# Virial theorem by uniform coordinate scaling

For a stationary state of a system with Coulomb forces alone, the kinetic energy $T$ and the potential energy $V$ obey

$$2T+V=-\sum_I \mathbf R_I\cdot\frac{\partial E}{\partial \mathbf R_I}\quad\text{(molecule)},\qquad 2T+V=3P\Omega\quad\text{(periodic solid)}.$$

Both relations follow from one argument: shrink the wavefunction and the nuclear frame together, and compare two ways of writing the energy change.

## Premises and conventions

Hartree atomic units are used: lengths in $a_0$, energies in $E_h$.

1. **Hamiltonian.** There are $N$ nonrelativistic electrons at $\mathbf r=(\mathbf r_1,\dots,\mathbf r_N)$ and clamped point nuclei at $\mathbf R=(\mathbf R_1,\mathbf R_2,\dots)$ with charges $Z_I$. No external field acts. The potential $V(\mathbf r;\mathbf R)$ contains the electron–nucleus, electron–electron and nucleus–nucleus terms.
2. **Energy.** $E=T+V$, where $T$ and $V$ are expectation values in a normalised state. $E$ therefore includes the nuclear repulsion.
3. **Stationarity.** The state belongs to a family $\psi(p;\mathbf R)$ of normalised functions with parameters $p$. Its energy $W(p,\mathbf R)$ is differentiable, and $\partial W/\partial p=0$ at the chosen $p_0(\mathbf R)$, which varies differentiably with $\mathbf R$.
4. **Closure.** If $\psi$ is a member of the family for nuclei at $\mathbf R$, its scaled copy is a member for nuclei at $\mathbf R/\lambda$, for all $\lambda$ near 1, with parameters that vary differentiably with $\lambda$.

The scaled copy is

$$\psi_\lambda(\mathbf r)=\lambda^{3N/2}\,\psi(\lambda\mathbf r),$$

so $\lambda>1$ contracts the state. The prefactor keeps the norm, because the substitution $\mathbf s=\lambda\mathbf r$ gives $d^{3N}r=\lambda^{-3N}d^{3N}s$.

An eigenstate on a differentiable branch is included: take the normalised function itself as the parameter $p$. Stationarity is then the Ritz variational principle, and closure holds because scaling preserves the norm and the finiteness of $T$.

## Step 1: how the two energies scale

**Kinetic energy.** The gradient of the scaled function is $\nabla\psi_\lambda(\mathbf r)=\lambda^{3N/2}\lambda\,(\nabla\psi)(\lambda\mathbf r)$. Hence

$$T[\psi_\lambda]=\frac12\int|\nabla\psi_\lambda|^2\,d^{3N}r=\lambda^2\,\frac12\int|\nabla\psi(\mathbf s)|^2\,d^{3N}s=\lambda^2T[\psi].$$

**Potential energy.** Every term of $V$ is a constant divided by a distance. Dividing all coordinates by $\lambda$ therefore multiplies $V$ by $\lambda$:

$$V(\mathbf s/\lambda;\mathbf R/\lambda)=\lambda V(\mathbf s;\mathbf R).$$

With the nuclei moved to $\mathbf R/\lambda$, the same substitution gives

$$\int|\psi_\lambda(\mathbf r)|^2\,V(\mathbf r;\mathbf R/\lambda)\,d^{3N}r=\int|\psi(\mathbf s)|^2\,V(\mathbf s/\lambda;\mathbf R/\lambda)\,d^{3N}s=\lambda V.$$

The energy of the jointly scaled system is therefore

$$g(\lambda)=\lambda^2T+\lambda V,\qquad g'(1)=2T+V, \tag{1}$$

where $T$ and $V$ belong to the unscaled stationary state.

## Step 2: the same derivative from stationarity

By closure, the scaled copy is the family member with some parameters $p(\lambda)$ at nuclei $\mathbf R/\lambda$, where $p(1)=p_0(\mathbf R)$. Thus $g(\lambda)=W(p(\lambda),\mathbf R/\lambda)$. Since $d(\mathbf R_I/\lambda)/d\lambda=-\mathbf R_I$ at $\lambda=1$, the chain rule gives

$$g'(1)=\frac{\partial W}{\partial p}\cdot p'(1)-\sum_I\mathbf R_I\cdot\frac{\partial W}{\partial\mathbf R_I}.$$

The first term vanishes by stationarity.

The energy surface is $E(\mathbf R)=W(p_0(\mathbf R),\mathbf R)$. Its gradient also loses the term with $\partial W/\partial p$, so $\partial E/\partial\mathbf R_I=\partial W/\partial\mathbf R_I$. Inserting this and comparing with (1) yields

$$\boxed{\,2T+V=-\sum_I\mathbf R_I\cdot\frac{\partial E}{\partial\mathbf R_I}\,} \tag{2}$$

With the forces $\mathbf F_I=-\partial E/\partial\mathbf R_I$, the right side is $\sum_I\mathbf R_I\cdot\mathbf F_I$. If $E$ is translation invariant, the forces sum to zero, and a shift of the origin leaves this sum unchanged.

## Step 3: atoms and diatomics

**Atom or atomic ion.** Put the nucleus at the origin. The right side of (2) is zero, so

$$2T+V=0,\qquad T=-E,\qquad V=2E. \tag{3}$$

**Diatomic.** Put one nucleus at the origin and the other at distance $R$. The nucleus at the origin contributes nothing to the sum in (2), which becomes $R\,dE/dR$ with the derivative taken along the bond at fixed first nucleus. Subtracting $E=T+V$ from $2T+V=-R\,dE/dR$ gives $T$, and $V=E-T$ then gives $V$:

$$T=-E-R\frac{dE}{dR},\qquad V=2E+R\frac{dE}{dR}. \tag{4}$$

At a stationary bond length $dE/dR=0$, and (4) reduces to the atomic form (3).

## Step 4: periodic solid and pressure

Take a neutral cell with lattice vectors $\mathbf a_i$ and volume $\Omega$. It contains $N$ electrons and nuclei at fixed fractional coordinates. The wavefunction acquires a fixed phase $e^{i\theta_i}$ when one electron is moved by $\mathbf a_i$. All energies are per cell.

The pair interaction is the zero-mean periodic solution of Poisson's equation for a unit charge with a neutralising background:

$$v(\mathbf x)=\frac{4\pi}{\Omega}\sum_{\mathbf G\neq0}\frac{e^{i\mathbf G\cdot\mathbf x}}{G^2}.$$

Let all lengths be divided by $\lambda$. Then $\Omega\to\Omega/\lambda^3$ and $\mathbf G\to\lambda\mathbf G$, while $\mathbf G\cdot\mathbf x$ is unchanged. The prefactor gains $\lambda^3$ and $1/G^2$ gains $\lambda^{-2}$, so $v\to\lambda v$. The interaction of a charge with its own periodic images is set by $\lim_{\mathbf x\to0}[v(\mathbf x)-1/|\mathbf x|]$, which gains the same factor. The whole potential energy thus scales as in Step 1.

The scaled function has the same phases $\theta_i$ on the cell $\mathbf a_i/\lambda$, and the kinetic integral over the cell again gains $\lambda^2$. Equation (1) holds unchanged. Step 2 also carries over, with the lattice vectors in the place of the nuclear positions, and gives $g'(1)=dE(\Omega/\lambda^3)/d\lambda$ at $\lambda=1$. Therefore

$$2T+V=-3\Omega\frac{dE}{d\Omega}.$$

Here $dE/d\Omega$ is taken along uniform scaling of the cell. With the static pressure $P=-dE/d\Omega$,

$$\boxed{\,2T+V=3P\Omega\,},\qquad T=3P\Omega-E,\qquad V=2E-3P\Omega. \tag{5}$$

A positive $P$ means that the energy falls when the cell expands. At $P=0$ the atomic form (3) returns.

## What closure asks of a basis

Closure can be checked by scaling all the basis functions together.

- **Atom-centred exponentials.** The function $e^{-\zeta|\mathbf r-\mathbf R_I|}$ becomes $e^{-\lambda\zeta|\mathbf r-\mathbf R_I/\lambda|}$, apart from its norm. The centre follows the nucleus, but the exponent changes to $\lambda\zeta$. A single such function with variable $\zeta$ forms a closed family; with fixed $\zeta$ it does not.
- **Plane waves.** The function $e^{i\mathbf G\cdot\mathbf r}$ becomes $e^{i\lambda\mathbf G\cdot\mathbf r}$, and $\lambda\mathbf G$ is the reciprocal vector of the scaled cell with the same integer indices. A set defined by fixed indices is closed. A set defined by a cutoff energy $E_{\rm cut}$ is mapped to one with cutoff $\lambda^2E_{\rm cut}$.

## Illustration: H⁻ and Li⁺ with a screened product state

Two electrons in a spin singlet move around a nucleus of charge $Z$ at the origin. The trial family is

$$\psi_\zeta=\frac{\zeta^3}{\pi}\,e^{-\zeta(r_1+r_2)},\qquad \zeta>0.$$

Scaling replaces $\zeta$ by $\lambda\zeta$, so the family is closed and (3) must hold at its stationary point.

**One-electron terms.** Each electron has the density $\rho(r)=(\zeta^3/\pi)e^{-2\zeta r}$. The orbital $\sqrt\rho$ has the radial derivative $-\zeta\sqrt\rho$, so each electron contributes $\zeta^2/2$ to the kinetic energy. Also $\langle1/r\rangle=4\zeta^3\int_0^\infty r\,e^{-2\zeta r}dr=\zeta$. The two electrons together give $T=\zeta^2$ and a nuclear attraction of $-2Z\zeta$.

**Repulsion.** The potential of one electron's density is found by splitting it into shells inside and outside $r$:

$$u(r)=\frac{4\zeta^3}{r}\int_0^r s^2e^{-2\zeta s}ds+4\zeta^3\int_r^\infty s\,e^{-2\zeta s}ds=\frac1r-e^{-2\zeta r}\left(\frac1r+\zeta\right).$$

Averaging $u$ over the other electron's density gives

$$\left\langle\frac1{r_{12}}\right\rangle=4\zeta^3\int_0^\infty r^2e^{-2\zeta r}u(r)\,dr=4\zeta\left(\frac14-\frac1{16}-\frac1{32}\right)=\frac58\zeta.$$

**Stationary point.** The energy is

$$W(\zeta)=\zeta^2-2\left(Z-\frac5{16}\right)\zeta.$$

Its derivative vanishes at $\zeta_*=Z-5/16$, and $W''=2>0$ makes this a minimum. There $T=\zeta_*^2$, $V=-2\zeta_*^2$ and $E=-\zeta_*^2$, in agreement with (3).

**Reaching it by scaling.** Start from the unscreened state $\zeta=Z$, with energies $T_0=Z^2$ and $V_0=-2Z^2+5Z/8$. Its virial residual is $2T_0+V_0=5Z/8$, which is not zero. Minimising $\lambda^2T_0+\lambda V_0$ gives

$$\lambda_*=-\frac{V_0}{2T_0}=1-\frac5{16Z},\qquad E_0-E=\frac{(2T_0+V_0)^2}{4T_0}=\frac{25}{256},$$

where $E_0=T_0+V_0$. The new exponent is $\lambda_*Z=\zeta_*$. Energies in the table are in $E_h$, rounded to four decimals.

| Quantity | H⁻ ($Z=1$) | Li⁺ ($Z=3$) |
|---|---:|---:|
| $T_0$ | 1.0000 | 9.0000 |
| $V_0$ | -1.3750 | -16.1250 |
| $2T_0+V_0$ | 0.6250 | 1.8750 |
| $\lambda_*$ | 0.6875 | 0.8958 |
| $\zeta_*$ (in $a_0^{-1}$) | 0.6875 | 2.6875 |
| $T=\lambda_*^2T_0$ | 0.4727 | 7.2227 |
| $V=\lambda_*V_0$ | -0.9453 | -14.4453 |
| $E=T+V$ | -0.4727 | -7.2227 |

Scaling lowers the energy by the same 0.0977 $E_h$, or 2.66 eV, in both ions, and it brings $2T+V$ to zero.

Energy in $E_h$ is plotted against the scale factor $\lambda$ for H⁻ ($Z=1$), as the total $T+V=\lambda^2T_0+\lambda V_0$ and as the virial combination $2T+V=2\lambda^2T_0+\lambda V_0$, with $T_0$ and $V_0$ held at their unscreened values. The total has its minimum at $\lambda_*=0.6875$, exactly where $2T+V$ crosses zero.

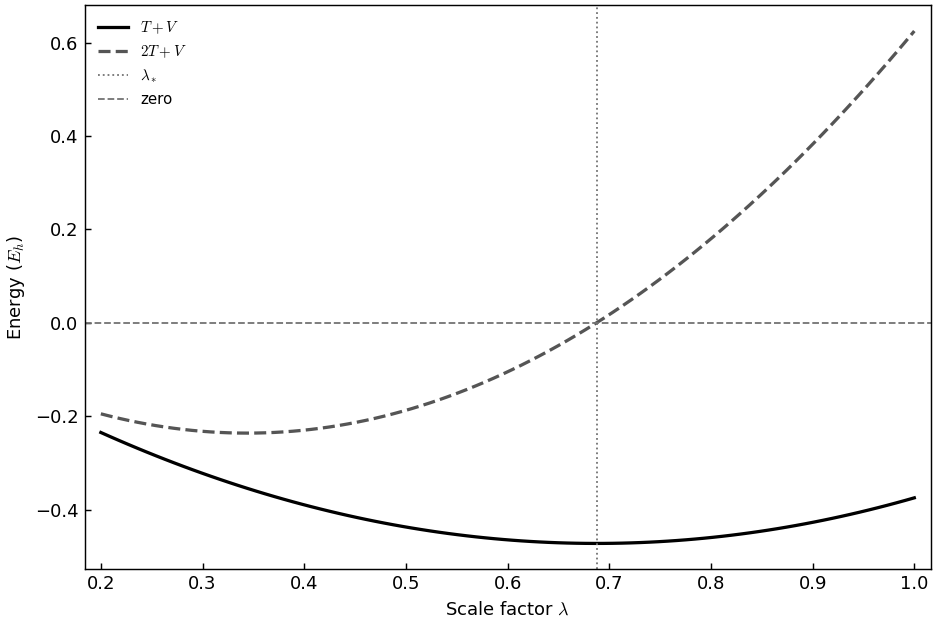

The virial relation does not certify the state as an eigenstate. A one-electron ion with a distant second electron at rest has the energy $-Z^2/2$. For H⁻ the optimised product state lies above this value of -0.5000 $E_h$, so it does not show that the second electron is bound. For Li⁺ it lies below the corresponding -4.5000 $E_h$. Both states satisfy $2T+V=0$, because that condition tests stationarity under scaling alone.